GREEDY MASK ASSIGNMENT: AT MOST m/k CONFLICT PAIRS LEFT UNRESOLVED

A layout is to be split over k masks. Certain pairs of features lie too close together to be printed from one mask. The claim derived here is:

For every layout with m conflict pairs and every whole number k ≥ 1, the features can be assigned to k masks so that at most m/k conflict pairs remain unresolved. Placing the features one after another, each on a mask where it meets the fewest conflicts with features already placed, produces such an assignment.

Cover the text below each question marked "Predict" until you have written down your own answer.

1. PREMISES AND NOTATION

P1. The layout has n features, numbered 1, 2, …, n in the order in which they will be placed. The order is arbitrary but fixed.

P2. A finite list of m conflict pairs is given. Each pair consists of two different features, and each pair is listed once.

P3. Each feature goes as a whole onto exactly one of the masks 1, 2, …, k. Every feature may go on every mask.

P4. A conflict pair is resolved if its two features are on different masks, and unresolved if they share a mask.

The symbols are:

d(t) = number of conflict pairs that join feature t to features with smaller numbers
a(t, j) = number of those pairs whose earlier feature is on mask j
u(t) = number of unresolved pairs created at the moment feature t is placed
U = number of unresolved pairs when all features are placed

The greedy rule reads: place feature t on a mask j for which a(t, j) is smallest. If several masks share the smallest value, any of them may be taken.

2. WHAT DOES AN AVERAGE ASSIGNMENT ACHIEVE?

Before following the greedy rule, find a benchmark. Consider all possible assignments and give each the same weight. Each of the n features has k choices, so there are kⁿ assignments.

Predict: in what fraction of these assignments does one chosen conflict pair share a mask?

Count them. The first feature of the pair can take any of k masks. The second must then take the same mask, which is one choice. The other n − 2 features are free, with kⁿ⁻² choices. The pair is therefore unresolved in

k · 1 · kⁿ⁻² = kⁿ⁻¹

assignments, which is the fraction kⁿ⁻¹/kⁿ = 1/k of them.

Now add over all m pairs. The unresolved pairs, summed over all assignments, number m kⁿ⁻¹. Dividing by the number of assignments gives

mean number of unresolved pairs = m kⁿ⁻¹ / kⁿ = m/k.

This sum needs no independence between pairs: each pair is counted separately, and the counts are added.

A set of numbers cannot lie entirely above its own mean. Hence at least one assignment leaves at most m/k pairs unresolved. This proves that a suitable assignment exists, but it does not yet say how to find one. The greedy rule will do that by using the same averaging idea over k masks at a time, instead of over kⁿ assignments.

3. ONE GREEDY STEP

Suppose features 1, …, t − 1 have been placed, and feature t is next. Each of its d(t) earlier conflict partners is on exactly one mask. Sorting the partners by mask therefore loses none and counts none twice:

a(t, 1) + a(t, 2) + … + a(t, k) = d(t).     (1)

Predict: feature t has seven earlier conflict partners and there are three masks. What is the largest number of unresolved pairs that the greedy rule can create in this step?

If every mask held at least three of the partners, there would be at least nine partners. There are seven, so some mask holds at most two. The counts 3, 2, 2 show that two can occur. The answer is two.

The general argument has the same form. Placing t on mask j creates a(t, j) unresolved pairs, and the greedy rule takes the smallest of these numbers:

u(t) = min over j of a(t, j).

Each of the k terms on the left of (1) is at least u(t). Therefore

k u(t) ≤ a(t, 1) + a(t, 2) + … + a(t, k) = d(t),

and division by the positive number k gives

u(t) ≤ d(t)/k.     (2)

Since u(t) is a whole number, it is also at most the whole part of d(t)/k. Writing ⌊x⌋ for the largest whole number not above x,

u(t) ≤ ⌊d(t)/k⌋.     (3)

4. ADDING THE STEPS

Inequality (2) limits the damage in one step. The total now requires two counts.

Predict: what is d(1) + d(2) + … + d(n)? Is it m or 2m?

Take any conflict pair {s, t} with s < t. It contributes to d(t), because s is an earlier partner of t. It does not contribute to d(s), because t comes later than s. Each pair is thus counted once, at its later feature:

d(1) + d(2) + … + d(n) = m.     (4)

Counting all partners of every feature, earlier and later, would have given 2m.

The same bookkeeping works for unresolved pairs. Whether {s, t} is resolved is settled when its later feature t is placed. Features are never moved afterwards, so the status stays as it is. Each finally unresolved pair is counted once in u(t), and hence

U = u(1) + u(2) + … + u(n).     (5)

Insert (3) into (5), then use ⌊x⌋ ≤ x, and finally (4):

U = Σ u(t)
  ≤ Σ ⌊d(t)/k⌋
  ≤ Σ d(t)/k
  = m/k.     (6)

All sums run over t = 1, …, n. This proves the claim.

Two consequences follow directly. First, U is a whole number, so U ≤ ⌊m/k⌋. Second, the number of resolved pairs is m − U, which is at least m(1 − 1/k).

The word "average" refers to the benchmark m/k, the mean over all assignments. The guarantee itself holds for each individual layout that satisfies P1 to P4, for each placement order, and for each way of breaking ties.

5. CAN THE BOUND BE LOWERED?

Predict: can you construct a list of conflict pairs for which the greedy rule leaves exactly m/k pairs unresolved?

Take k features with no conflicts among themselves, followed by one feature that conflicts with all of them. Then m = k. While the first k features are placed, each has zero conflicts on every mask, so all masks tie. Break the ties by putting one feature on each mask. The last feature now meets one conflict on every mask, so U = 1 = m/k. The greedy bound is attained.

In this example a different tie-break would have done better: with k ≥ 2, put the first k features on mask 1 and the last on mask 2. So ask a harder question. Could a cleverer method guarantee a smaller fraction than 1/k for every list of conflict pairs?

Take n = kq features, with q a positive whole number, and let every two features form a conflict pair. Then

m = kq(kq − 1)/2.

Let mask j receive n(j) features. All pairs on one mask are unresolved, so

U = Σ n(j)[n(j) − 1]/2 = [Σ n(j)² − kq]/2,

where the sums run over the k masks and Σ n(j) = kq was used.

Predict: which loads n(j) make U smallest?

Expand the squares of the deviations from the equal load q:

Σ [n(j) − q]² = Σ n(j)² − 2q · kq + kq² = Σ n(j)² − kq².

The left side is not negative, so Σ n(j)² ≥ kq², with equality when every mask has q features. The smallest possible U is therefore

U_min = (kq² − kq)/2 = kq(q − 1)/2,

and the smallest unresolved fraction is

U_min/m = (q − 1)/(kq − 1).

Divide numerator and denominator by q. As q grows without limit, the fraction tends to 1/k. If someone proposed a guarantee of c·m with c < 1/k for all lists, a sufficiently large q would make U_min/m larger than c and refute it. No method can replace 1/k by a smaller constant that serves every list.

The smallest unresolved fraction climbs steeply at first and then closes in on 1/k from below, without reaching it. Plotted is U_min/m = (q − 1)/(kq − 1) against q for k = 2, 3 and 4 masks, with every two of the kq features in conflict; the horizontal lines mark 1/k. The curves are drawn continuously to guide the eye, but only whole numbers q correspond to layouts.

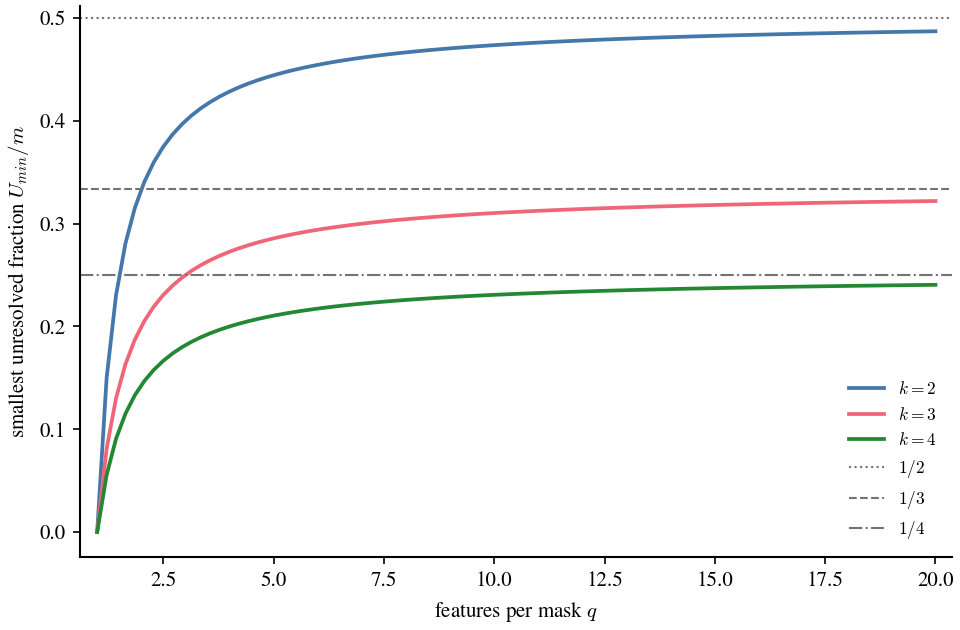

6. NUMERICAL ILLUSTRATION: A CONTACT BLOCK ON THREE MASKS

Consider a model block of contacts on a square grid with three rows and four columns. The pitch is 40 nm in both directions. Two contacts form a conflict pair if their centres are closer than an assumed single-mask limit of 70 nm.

Neighbours along a row or column are one pitch apart and conflict. Diagonal neighbours are 56.6 nm apart and also conflict. Contacts two pitches apart, at 80 nm, do not, and neither do contacts farther apart.

Predict: how many conflict pairs does the block have?

Each of the three rows has 3 horizontal pairs. Each of the four columns has 2 vertical pairs. Each of the 2 · 3 square cells has 2 diagonal pairs. Hence

m = 3 · 3 + 4 · 2 + 2 · 3 · 2 = 29.

On one mask, all of these pairs would be unresolved. For the same block on three masks, the guarantee is

U ≤ m/3 = 9.67, and therefore U ≤ 9.

Now carry out the assignment. Number the contacts from left to right: 1 to 4 in the first row, 5 to 8 in the second, 9 to 12 in the third. Place them in this order. In a tie, take the mask with the lowest number.

Predict: contacts 1 to 5 go on masks 1, 2, 1, 2, 3. Where does contact 6 go?

Its earlier conflict partners are contacts 1, 2, 3 and 5, on masks 1, 2, 1 and 3. The counts on masks 1, 2, 3 are 2, 1, 1. Masks 2 and 3 tie, and the tie rule selects mask 2. One unresolved pair, {2, 6}, is created.

The complete run is listed below. The columns a1, a2, a3 are the conflict counts on the three masks before placement.

contact   a1  a2  a3   d   ⌊d/3⌋   mask   u
   1       0   0   0   0     0       1     0
   2       1   0   0   1     0       2     0
   3       0   1   0   1     0       1     0
   4       1   0   0   1     0       2     0
   5       1   1   0   2     0       3     0
   6       2   1   1   4     1       2     1
   7       1   3   0   4     1       3     0
   8       1   1   1   3     1       1     1
   9       0   1   1   2     0       1     0
  10       1   1   2   4     1       1     1
  11       2   1   1   4     1       2     1
  12       1   1   1   3     1       1     1

The column d adds up to 29, as (4) requires. The column u gives U = 5. The column ⌊d/3⌋ gives the intermediate bound 6 from (6). The chain (6) therefore reads, for this block,

5 ≤ 6 ≤ 9.67.

The unresolved pairs are {2, 6}, {3, 8}, {9, 10}, {6, 11} and {8, 12}. The run resolves 82.8 percent of the conflict pairs, against the guaranteed 66.7 percent.

Predict: is this the best possible result for the block?

First find a lower limit. In any square of four neighbouring contacts, all pairs conflict. Four contacts on three masks force two of them to share a mask, so each such square contains at least one unresolved pair. The squares {1, 2, 5, 6}, {3, 4, 7, 8} and {6, 7, 10, 11} have no pair in common. Every assignment therefore leaves at least three pairs unresolved.

Now assign the masks row by row as follows:

first row:   1 2 1 2
second row:  3 3 3 3
third row:   1 2 1 2

The first and third rows have no unresolved pairs, and neither has any conflict with the second row on a shared mask. What remains is the set of horizontal pairs in the second row, which number 3. This equals the lower limit, so it is the minimum for the block.

The greedy run thus keeps its guarantee of at most 9 unresolved pairs by leaving 5, while the minimum for this block is 3.